\section{Displacement of a hard wall: the Hadamard formula}

A particle of mass $\mu$ moves freely in a bounded, connected region $\Omega$ whose smooth boundary $S$ is an impenetrable wall. With the abbreviation $\kappa=\hbar^2/2\mu$, its stationary states obey
\begin{equation}\label{eq:had-problem}
-\kappa\nabla^2\psi=E\psi\quad\text{in }\Omega,\qquad \psi=0\quad\text{on }S .
\end{equation}
The unit normal $\mathbf n$ points out of $\Omega$, the normal derivative is $\partial_n=\mathbf n\cdot\nabla$, and wave functions are normalised to unity over $\Omega$. The spectrum is discrete. We select a level $E$ of degeneracy $d$ and an orthonormal basis $\psi_1,\dots,\psi_d$ of its eigenspace. Since $S$ is smooth, these functions are smooth up to the wall, by elliptic regularity.

Now move each point $\mathbf s$ of the wall along the normal,
\begin{equation}\label{eq:had-move}
\mathbf s\;\longrightarrow\;\mathbf s+h(\mathbf s)\,\mathbf n(\mathbf s),\qquad h=\epsilon\,g(\mathbf s),
\end{equation}
where $g$ is a fixed, smooth, real function with the dimension of length and $\epsilon$ is a small dimensionless parameter. Positive $h$ is an outward displacement. The new region is called $\Omega_\epsilon$. The displacement changes the region on which the Hamiltonian acts and leaves its differential expression unchanged, so it supplies no perturbing potential to be averaged.

Throughout, $\delta E=\epsilon E^{(1)}$ denotes the part of the energy shift that is linear in $\epsilon$. We shall show that for a simple level ($d=1$) it is given by the Hadamard formula
\begin{equation}\label{eq:had-simple}
\delta E=-\frac{\hbar^2}{2\mu}\oint_S|\partial_n\psi|^2\,h\,dS ,
\end{equation}
and that for a degenerate level the $d$ shifts are the eigenvalues of the Hermitian matrix
\begin{equation}\label{eq:had-matrix}
W_{ab}=-\frac{\hbar^2}{2\mu}\oint_S(\partial_n\psi_a^*)(\partial_n\psi_b)\,h\,dS .
\end{equation}
For a sphere of radius $R$ deformed into the surface
\begin{equation}\label{eq:had-shape}
r=R\,[1+\epsilon P_2(\cos\theta)],\qquad P_2(t)=\tfrac12(3t^2-1),
\end{equation}
the state with orbital quantum number $l$ and magnetic quantum number $m$, referred to the axis $\theta=0$, will be found to shift by
\begin{equation}\label{eq:had-sphere}
\delta E_{lm}=-2E\epsilon\,\frac{l(l+1)-3m^2}{(2l-1)(2l+3)} .
\end{equation}
The first derivation keeps the wave equation and transfers the perturbation to the boundary condition. The second keeps the boundary condition and transfers the perturbation to the energy functional.

\subsection{First derivation: transfer of the boundary condition}

\paragraph{The general wall.}
Suppose that an eigenvalue and its eigenfunction in $\Omega_\epsilon$ have the expansions
\begin{equation}\label{eq:had-expand}
E_\epsilon=E+\epsilon E^{(1)}+O(\epsilon^2),\qquad
\psi_\epsilon=\psi^{(0)}+\epsilon\phi+O(\epsilon^2).
\end{equation}
Suppose also that $\psi_\epsilon$ can be continued a short distance across the wall as a smooth function of position and of $\epsilon$, so that the expansion may be differentiated term by term. The leading term solves \eqref{eq:had-problem} and is therefore a combination
\begin{equation}\label{eq:had-comb}
\psi^{(0)}=\sum_{b=1}^d c_b\psi_b ,\qquad \sum_{b=1}^d|c_b|^2=1,
\end{equation}
with coefficients still to be determined.

Any interior point of $\Omega$ lies in $\Omega_\epsilon$ when $\epsilon$ is small enough. There we may insert \eqref{eq:had-expand} in the wave equation and collect the terms linear in $\epsilon$:
\begin{equation}\label{eq:had-first}
(-\kappa\nabla^2-E)\,\phi=E^{(1)}\psi^{(0)}\quad\text{in }\Omega .
\end{equation}
The displacement does not appear in this equation. It enters through the requirement that $\psi_\epsilon$ vanish on the new wall. A Taylor expansion along the normal gives
\begin{equation}
0=\psi_\epsilon(\mathbf s+\epsilon g\mathbf n)
=\psi^{(0)}(\mathbf s)+\epsilon\left[\phi(\mathbf s)+g\,\partial_n\psi^{(0)}(\mathbf s)\right]+O(\epsilon^2).
\end{equation}
The first term on the right is zero, and the bracket must vanish separately:
\begin{equation}\label{eq:had-bc}
\phi=-g\,\partial_n\psi^{(0)}\quad\text{on }S .
\end{equation}
A homogeneous condition on the displaced wall has become an inhomogeneous condition on the original wall.

Because $E$ is an eigenvalue of the homogeneous problem, equations \eqref{eq:had-first} and \eqref{eq:had-bc} must satisfy a compatibility condition for each $\psi_a$. To find it we use Green's second identity in the form
\begin{equation}\label{eq:had-green}
\begin{split}
\int_\Omega\left[\psi_a^*(-\kappa\nabla^2-E)\phi-\phi\,(-\kappa\nabla^2-E)\psi_a^*\right]dV\\
=-\kappa\oint_S\left(\psi_a^*\,\partial_n\phi-\phi\,\partial_n\psi_a^*\right)dS .
\end{split}
\end{equation}
On the left, the first term integrates to $E^{(1)}c_a$ by \eqref{eq:had-first} and orthonormality, and the second vanishes by \eqref{eq:had-problem}. On the right, the term containing the unknown derivative $\partial_n\phi$ drops out because $\psi_a=0$ on $S$. The remaining term contains the boundary value of $\phi$, which is known from \eqref{eq:had-bc}. Hence
\begin{equation}
E^{(1)}c_a=\kappa\oint_S\phi\,\partial_n\psi_a^*\,dS
=-\kappa\sum_b c_b\oint_S(\partial_n\psi_a^*)(\partial_n\psi_b)\,g\,dS .
\end{equation}
Multiplication by $\epsilon$ turns this into
\begin{equation}\label{eq:had-secular}
\sum_b W_{ab}\,c_b=\delta E\;c_a ,
\end{equation}
with $W$ as in \eqref{eq:had-matrix}. The shifts are the eigenvalues of $W$, and the zeroth-order states are eigenvectors of $W$. For $d=1$ this is \eqref{eq:had-simple}. The function $\phi$ has been eliminated without being calculated.

\paragraph{The sphere.}
The eigenfunctions of the undeformed sphere are
\begin{equation}\label{eq:had-states}
\psi_{lm}=f(r)\,Y_{lm}(\theta,\varphi),\qquad f(r)=C\,j_l(kr),\qquad E=\kappa k^2,\qquad k=\frac{\xi}{R},
\end{equation}
where the spherical harmonics are normalised on the unit sphere, $C$ is real, and $\xi$ is a positive zero of the spherical Bessel function $j_l$. Functions $j_l$ of different order have no positive zero in common (the Bourget--Siegel theorem), so the eigenspace consists of the $2l+1$ states $m=-l,\dots,l$.

The slope of $f$ at the wall follows from the normalisation. The Bessel equation $z^2j_l''+2zj_l'+[z^2-l(l+1)]j_l=0$ implies, on eliminating $j_l''$,
\begin{equation}
\frac{d}{dz}\left\{z^3j_l'^{\,2}+z^2j_lj_l'+z\,[z^2-l(l+1)]\,j_l^2\right\}=2z^2j_l^2 .
\end{equation}
The expression in braces vanishes at $z=0$ and equals $\xi^3j_l'(\xi)^2$ at $z=\xi$. Therefore
\begin{equation}\label{eq:had-slope}
1=\int_0^Rf^2r^2\,dr=\tfrac12C^2R^3j_l'(\xi)^2,\qquad
f'(R)^2=C^2k^2j_l'(\xi)^2=\frac{2k^2}{R^3}.
\end{equation}
For the surface \eqref{eq:had-shape} we have $h=\epsilon RP_2(\cos\theta)$ and $dS=R^2d\omega$, where $d\omega$ is the element of solid angle. The powers of $R$ cancel in \eqref{eq:had-matrix}, leaving
\begin{equation}\label{eq:had-angular}
W_{m'm}=-2E\epsilon\,\langle lm'|P_2|lm\rangle,\qquad
\langle lm'|P_2|lm\rangle=\int Y_{lm'}^*\,P_2(\cos\theta)\,Y_{lm}\,d\omega .
\end{equation}
The integral over the azimuth vanishes unless $m'=m$, so $W$ is already diagonal. For its diagonal elements we use the recurrence relation, with Condon--Shortley phases,
\begin{equation}
\cos\theta\;Y_{lm}=a_{l+1,m}Y_{l+1,m}+a_{lm}Y_{l-1,m},\qquad
a_{lm}=\sqrt{\frac{l^2-m^2}{4l^2-1}} .
\end{equation}
The mean value of $\cos^2\theta$ is the squared norm of this function. The two harmonics on the right are orthogonal, so
\begin{equation}
\langle lm|\cos^2\theta|lm\rangle=a_{l+1,m}^2+a_{lm}^2=\frac{2l(l+1)-1-2m^2}{(2l-1)(2l+3)} .
\end{equation}
With $(2l-1)(2l+3)=4l(l+1)-3$ we obtain
\begin{equation}\label{eq:had-p2}
\langle lm|P_2|lm\rangle=\tfrac32\langle lm|\cos^2\theta|lm\rangle-\tfrac12
=\frac{l(l+1)-3m^2}{(2l-1)(2l+3)} .
\end{equation}
Substitution in \eqref{eq:had-angular} gives \eqref{eq:had-sphere}.

\subsection{Second derivation: the variational principle on a fixed region}

\paragraph{The general wall.}
The eigenvalues in $\Omega_\epsilon$ are the stationary values of the Rayleigh quotient
\begin{equation}\label{eq:had-rayleigh}
\frac{\kappa\int_{\Omega_\epsilon}|\nabla\psi|^2\,dV}{\int_{\Omega_\epsilon}|\psi|^2\,dV}
\end{equation}
among functions that have a square-integrable gradient and vanish on the wall. We remove $\epsilon$ from the region of integration by a change of coordinates. Choose a smooth vector field $\mathbf v$, vanishing at large distances, that equals $g\mathbf n$ on $S$, and put
\begin{equation}\label{eq:had-map}
\mathbf r=\mathbf x+\epsilon\,\mathbf v(\mathbf x),\qquad
J_{jk}=\frac{\partial r_j}{\partial x_k}=\delta_{jk}+\epsilon\,\partial_kv_j .
\end{equation}
From here on $\partial_k=\partial/\partial x_k$, and repeated Cartesian indices are summed. Let $\Lambda$ be the maximum over space of the operator norm of the matrix $\partial_kv_j$. For $|\epsilon|\Lambda<1$ the map is smoothly invertible, by the contraction mapping theorem, and it carries $\Omega$ onto $\Omega_\epsilon$. The function $u(\mathbf x)=\psi(\mathbf x+\epsilon\mathbf v(\mathbf x))$ then vanishes on the original wall $S$ for every such $\epsilon$.

The volume element is $\det J\,d^3x$, and the chain rule gives $\nabla_{\mathbf r}\psi=J^{-T}\nabla u$, where $J^{-T}$ is the transpose of the inverse. The numerator and denominator of \eqref{eq:had-rayleigh} become the values at $w=u$ of the Hermitian forms
\begin{equation}\label{eq:had-forms}
\begin{split}
T_\epsilon(w,u)&=\kappa\int_\Omega(J^{-1}J^{-T})_{jk}\,\partial_jw^*\,\partial_ku\;\det J\,d^3x,\\
N_\epsilon(w,u)&=\int_\Omega w^*u\;\det J\,d^3x .
\end{split}
\end{equation}
The quotient is stationary at $u_\epsilon$, with value $E_\epsilon$, when
\begin{equation}\label{eq:had-weak}
T_\epsilon(w,u_\epsilon)=E_\epsilon\,N_\epsilon(w,u_\epsilon)
\end{equation}
for every admissible $w$ vanishing on $S$.

Both forms are positive, are defined on a space of functions independent of $\epsilon$, and have coefficients analytic in $\epsilon$. The level $E$ is isolated and of finite degeneracy. Under these conditions the Rellich--Kato theorem states that the level continues into $d$ branches whose eigenvalues and eigenfunctions can be chosen analytic in real $\epsilon$ near zero. We may thus write $E_\epsilon=E+\epsilon E^{(1)}+\cdots$ and $u_\epsilon=\sum_bc_b\psi_b+\epsilon u^{(1)}+\cdots$, where $u^{(1)}$ vanishes on $S$.

The coefficients in \eqref{eq:had-forms} have the expansions
\begin{equation}\label{eq:had-metric}
\begin{split}
\det J&=1+\epsilon\,\nabla\cdot\mathbf v+O(\epsilon^2),\\
(J^{-1}J^{-T})_{jk}\det J&=\delta_{jk}+\epsilon\left(\delta_{jk}\nabla\cdot\mathbf v-\partial_jv_k-\partial_kv_j\right)+O(\epsilon^2),
\end{split}
\end{equation}
which define $T^{(1)}$ and $N^{(1)}$ in $T_\epsilon=T_0+\epsilon T^{(1)}+\cdots$ and $N_\epsilon=N_0+\epsilon N^{(1)}+\cdots$. Set $w=\psi_a$ in \eqref{eq:had-weak} and collect the terms linear in $\epsilon$:
\begin{equation}
\begin{split}
&T_0(\psi_a,u^{(1)})-EN_0(\psi_a,u^{(1)})\\
&\qquad+\sum_b\left[T^{(1)}(\psi_a,\psi_b)-EN^{(1)}(\psi_a,\psi_b)\right]c_b=E^{(1)}c_a .
\end{split}
\end{equation}
The first two terms cancel, because $\psi_a$ is a stationary point of the unperturbed quotient and $u^{(1)}$ is an admissible variation. The values of $E^{(1)}$ are therefore the eigenvalues of the matrix in square brackets, which we call $M$. By \eqref{eq:had-metric},
\begin{equation}\label{eq:had-volume}
M_{ab}=\int_\Omega\Theta_{jk}\,\partial_jv_k\,d^3x ,
\end{equation}
where, for the given pair of states,
\begin{equation}\label{eq:had-stress}
\Theta_{jk}=\delta_{jk}\left(\kappa\nabla\psi_a^*\cdot\nabla\psi_b-E\psi_a^*\psi_b\right)
-\kappa\left(\partial_j\psi_a^*\,\partial_k\psi_b+\partial_k\psi_a^*\,\partial_j\psi_b\right).
\end{equation}

The tensor $\Theta_{jk}$ has zero divergence. In $\partial_j\Theta_{jk}$, the terms from the gradient of $\kappa\nabla\psi_a^*\cdot\nabla\psi_b$ cancel the terms with mixed second derivatives from the last bracket. What remains is
\begin{equation}\label{eq:had-div}
\partial_j\Theta_{jk}=-\left(\kappa\nabla^2\psi_a^*+E\psi_a^*\right)\partial_k\psi_b
-\partial_k\psi_a^*\left(\kappa\nabla^2\psi_b+E\psi_b\right)=0 ,
\end{equation}
since both states solve the wave equation at the same energy. The integrand of \eqref{eq:had-volume} is thus $\partial_j(\Theta_{jk}v_k)$, and the divergence theorem converts $M_{ab}$ into the flux of $\Theta_{jk}v_k$ through $S$. On the wall the wave functions and their tangential derivatives vanish, so $\nabla\psi_b=\mathbf n\,\partial_n\psi_b$, and likewise for $\psi_a$. The first bracket of \eqref{eq:had-stress} then contributes $\kappa\,n_k(\partial_n\psi_a^*)(\partial_n\psi_b)$ to $n_j\Theta_{jk}$, and the second contributes $-2$ times as much. Consequently
\begin{equation}\label{eq:had-flux}
M_{ab}=\oint_Sn_j\Theta_{jk}v_k\,dS
=-\kappa\oint_S(\partial_n\psi_a^*)(\partial_n\psi_b)\;\mathbf v\cdot\mathbf n\,dS .
\end{equation}
Since $\epsilon\,\mathbf v\cdot\mathbf n=h$, we have $\epsilon M=W$. This establishes \eqref{eq:had-matrix} and \eqref{eq:had-simple} a second time.

\paragraph{The sphere.}
Equation \eqref{eq:had-flux} shows that two fields with the same normal component on $S$ give the same volume integral \eqref{eq:had-volume}. For the sphere we may therefore evaluate that integral with the linear field
\begin{equation}\label{eq:had-linear}
\mathbf v=\left(-\tfrac12x_1,\,-\tfrac12x_2,\,x_3\right),\qquad
\mathbf v\cdot\mathbf n\big|_{S}=R\left(\cos^2\theta-\tfrac12\sin^2\theta\right)=RP_2(\cos\theta).
\end{equation}
Its divergence is zero, so the first bracket of \eqref{eq:had-stress} does not contribute, and
\begin{equation}\label{eq:had-aniso}
M_{m'm}=-\kappa\int_\Omega\left(3\,\partial_3\psi_{lm'}^*\,\partial_3\psi_{lm}-\nabla\psi_{lm'}^*\cdot\nabla\psi_{lm}\right)d^3x .
\end{equation}
The deformation now appears as an anisotropy of the kinetic energy inside an undeformed sphere.

Extend each wave function by zero outside the sphere. The extended function is continuous at the wall, so its gradient contains no delta function and is square integrable. By the expansion of a plane wave in spherical harmonics, the Fourier transform of $f(r)Y_{lm}$ has the same angular dependence in wave-vector space:
\begin{equation}
\begin{split}
(2\pi)^{-3/2}\int e^{-i\mathbf q\cdot\mathbf x}\,\psi_{lm}\,d^3x&=(-i)^lF(q)\,Y_{lm}(\hat{\mathbf q}),\\
F(q)&=\sqrt{\frac2\pi}\int_0^Rf(r)\,j_l(qr)\,r^2dr .
\end{split}
\end{equation}
Parseval's theorem replaces the derivatives in \eqref{eq:had-aniso} by the factor $3q_3^2-q^2=2q^2P_2(\cos\theta_q)$, where $\theta_q$ is the polar angle of $\mathbf q$. The integral separates:
\begin{equation}\label{eq:had-momentum}
M_{m'm}=-2\left[\kappa\int_0^\infty q^4F(q)^2\,dq\right]\langle lm'|P_2|lm\rangle
=-2E\,\langle lm'|P_2|lm\rangle .
\end{equation}
In the last step the bracket has been recognised as the mean kinetic energy $\kappa\int|\nabla\psi_{lm}|^2d^3x$, which equals $E$.

The angular factor follows from rotational symmetry. Both $P_2(\cos\theta)$ and the operator $\mathbf L^2-3L_3^2$, formed from the orbital angular momentum, are zero components of spherical tensors of rank two. By the Wigner--Eckart theorem their matrices within a multiplet with $l\ge1$ are proportional:
\begin{equation}\label{eq:had-we}
\langle lm'|P_2|lm\rangle=B_l\,[\,l(l+1)-3m^2\,]\,\delta_{m'm}.
\end{equation}
We fix $B_l$ from the state $m=l$, for which $|Y_{ll}|^2\propto(1-t^2)^l$ with $t=\cos\theta$. Let $I_p=\int_{-1}^1t^p(1-t^2)^l\,dt$. An integration by parts gives
\begin{equation}
I_2=\frac{1}{2l+2}\int_{-1}^1(1-t^2)^{l+1}dt=\frac{I_0-I_2}{2l+2},\qquad\text{so}\qquad
\frac{I_2}{I_0}=\frac1{2l+3}.
\end{equation}
Hence $\langle ll|P_2|ll\rangle=-l/(2l+3)$. The bracket in \eqref{eq:had-we} equals $-l(2l-1)$ at $m=l$, and so $B_l=1/[(2l-1)(2l+3)]$. For $l=0$ the matrix element is the average of $P_2$ over all directions, which is zero. Inserting these values in \eqref{eq:had-momentum} and multiplying by $\epsilon$ gives \eqref{eq:had-sphere} again.

\subsection{What each route assumes}

\paragraph{Common premises.}
Both routes start from \eqref{eq:had-problem}: a constant scalar mass, no potential inside the region, and a wave function that vanishes on a smooth, bounded wall. Both hold the profile $g$ fixed as $\epsilon\to0$, and both require the $\psi_a$ to span the whole eigenspace of the level. What they determine is the slope of each energy branch at $\epsilon=0$. The energy at finite $\epsilon$ is $E+\delta E+O(\epsilon^2)$, and neither calculation supplies the coefficient of the remainder.

\paragraph{The first route.}
The existence of the expansion \eqref{eq:had-expand} is a premise. The argument shows what $E^{(1)}$ must be if that expansion exists. A second premise is the smooth continuation across the wall, which is needed because the Taylor expansion joins a point of the old wall to a point of the new one, and one of these generally lies outside the region where a given eigenfunction is defined. The result contains boundary values and first derivatives on $S$ and so does not depend on the continuation chosen. No displacement of interior points has to be specified.

The price is that $\phi$ violates the original boundary condition wherever $g\,\partial_n\psi^{(0)}\neq0$. Its expansion in the unperturbed eigenfunctions then cannot converge uniformly up to the wall, since a uniform limit of functions vanishing on $S$ vanishes on $S$. Green's identity avoids that expansion and retains the boundary term, which carries the whole shift. For the sphere, this route uses the radial equation to obtain the slope \eqref{eq:had-slope}. That slope is independent of the deformation, so \eqref{eq:had-angular} holds for any smooth profile with $P_2$ replaced by $g/R$.

\paragraph{The second route.}
Here the premise is that the displacement extends to a smooth, invertible map of the region, which $|\epsilon|\Lambda<1$ guarantees. Since $\mathbf v=g\mathbf n$ on $S$, this sufficient condition involves the slope of the displacement along the wall as well as its height. No eigenfunction is continued smoothly beyond its own region. Analyticity in $\epsilon$ follows from the Rellich--Kato theorem, so this route proves the expansion of the energy that the first one assumes.

The volume formula \eqref{eq:had-volume} needs no more than square-integrable first derivatives of the wave functions. Their smoothness up to the wall is used afterwards, in passing through \eqref{eq:had-div} to the surface integral. For the sphere, this route needs neither the form of $f$ nor its slope at the wall. It relies instead on the fact that $RP_2$ is the normal component of a linear field.

The first-order functions of the two routes are related. Expanding $u_\epsilon(\mathbf x)=\psi_\epsilon(\mathbf x+\epsilon\mathbf v)$ gives
\begin{equation}
u^{(1)}=\phi+\mathbf v\cdot\nabla\psi^{(0)} .
\end{equation}
On $S$ the last term equals $g\,\partial_n\psi^{(0)}$. The condition $u^{(1)}=0$ of the second route is thus equivalent to the condition \eqref{eq:had-bc} of the first.

\subsection{The 1P level of a prolate nanocrystal}

Equation \eqref{eq:had-simple} has the form $\delta E=-\oint p\,h\,dS$: the particle loses the work done on the wall by a local pressure $p=\kappa|\partial_n\psi|^2$. For the sphere, \eqref{eq:had-slope} gives $p=2E|Y_{lm}|^2/R^3$. The deformation \eqref{eq:had-shape} preserves the volume to first order, because $P_2$ averages to zero. It also preserves the mean energy of each multiplet to that order, because $\sum_{m=-l}^{l}3m^2=(2l+1)\,l(l+1)$ makes the shifts \eqref{eq:had-sphere} sum to zero.

Consider a model semiconductor nanocrystal embedded in an insulator. Its conduction electron is assumed to occupy a single isotropic, parabolic band with an assumed effective mass $\mu$ of 0.1 times the free-electron mass. The insulator is represented by a hard wall, and spin is left out. The energies below are those of this model. Take a radius $R$ of 4 nm and a deformation $\epsilon$ of 0.05. The polar radius $R(1+\epsilon)$ is 4.20 nm and the equatorial radius $R(1-\epsilon/2)$ is 3.90 nm, so the crystal is prolate.

The 1S level, the lowest with $l=0$, has $\xi=\pi$ and lies 235 meV above the band edge. It has no first-order shift. The 1P level, the lowest with $l=1$, belongs to the first positive root of $\tan\xi=\xi$, which is 4.4934. In the sphere its energy $E_{\mathrm{1P}}=\kappa\xi^2/R^2$ is 481 meV. The angular factor \eqref{eq:had-p2} is $2/5$ for $m=0$ and $-1/5$ for $m=\pm1$, so
\begin{equation}\label{eq:had-onep}
\delta E_{1,0}=-\tfrac45\,\epsilon E_{\mathrm{1P}},\qquad
\delta E_{1,\pm1}=+\tfrac25\,\epsilon E_{\mathrm{1P}},\qquad
\delta E_{1,\pm1}-\delta E_{1,0}=\tfrac65\,\epsilon E_{\mathrm{1P}} .
\end{equation}
The $m=0$ state exerts a pressure proportional to $\cos^2\theta$, greatest at the poles, where the wall moves outward. It is lowered by 19.2 meV. The $m=\pm1$ states exert a pressure proportional to $\sin^2\theta$, greatest at the equator, where the wall moves inward. They remain degenerate and are raised by 9.62 meV. The first-order splitting is 28.8 meV, and the 1S--1P spacing of 246 meV separates into 227 meV for $m=0$ and 255 meV for $m=\pm1$.

By \eqref{eq:had-onep}, the ratio of the splitting to the confinement energy is $6\epsilon/5$, independent of the mass and the radius. For an oblate crystal, $\epsilon<0$, the order is reversed and the doublet lies below the $m=0$ state.

The first-order energy $E_{\mathrm{1P}}+\delta E_{1,m}$ is plotted against $\epsilon$ for a radius of 4 nm and an effective mass of 0.1 times the free-electron mass. The $m=0$ state and the doublet cross at the spherical shape with slopes in the ratio $-2:1$, so the mean of the three states stays at 481 meV. The straight lines are the tangents to the true branches at $\epsilon=0$ and omit the remainder of order $\epsilon^2$.

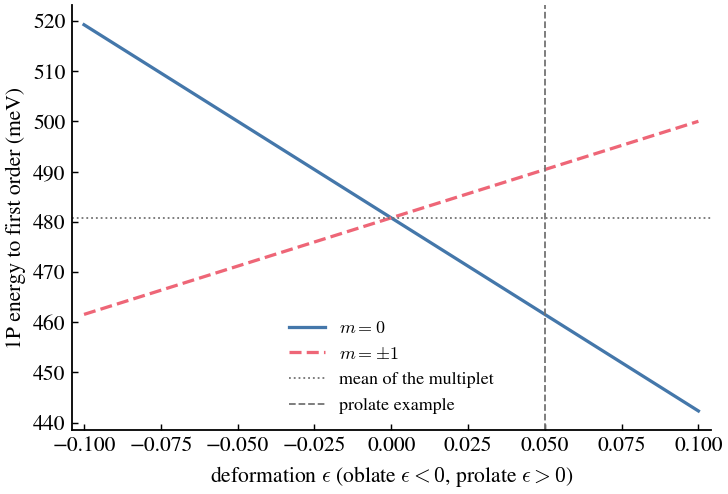

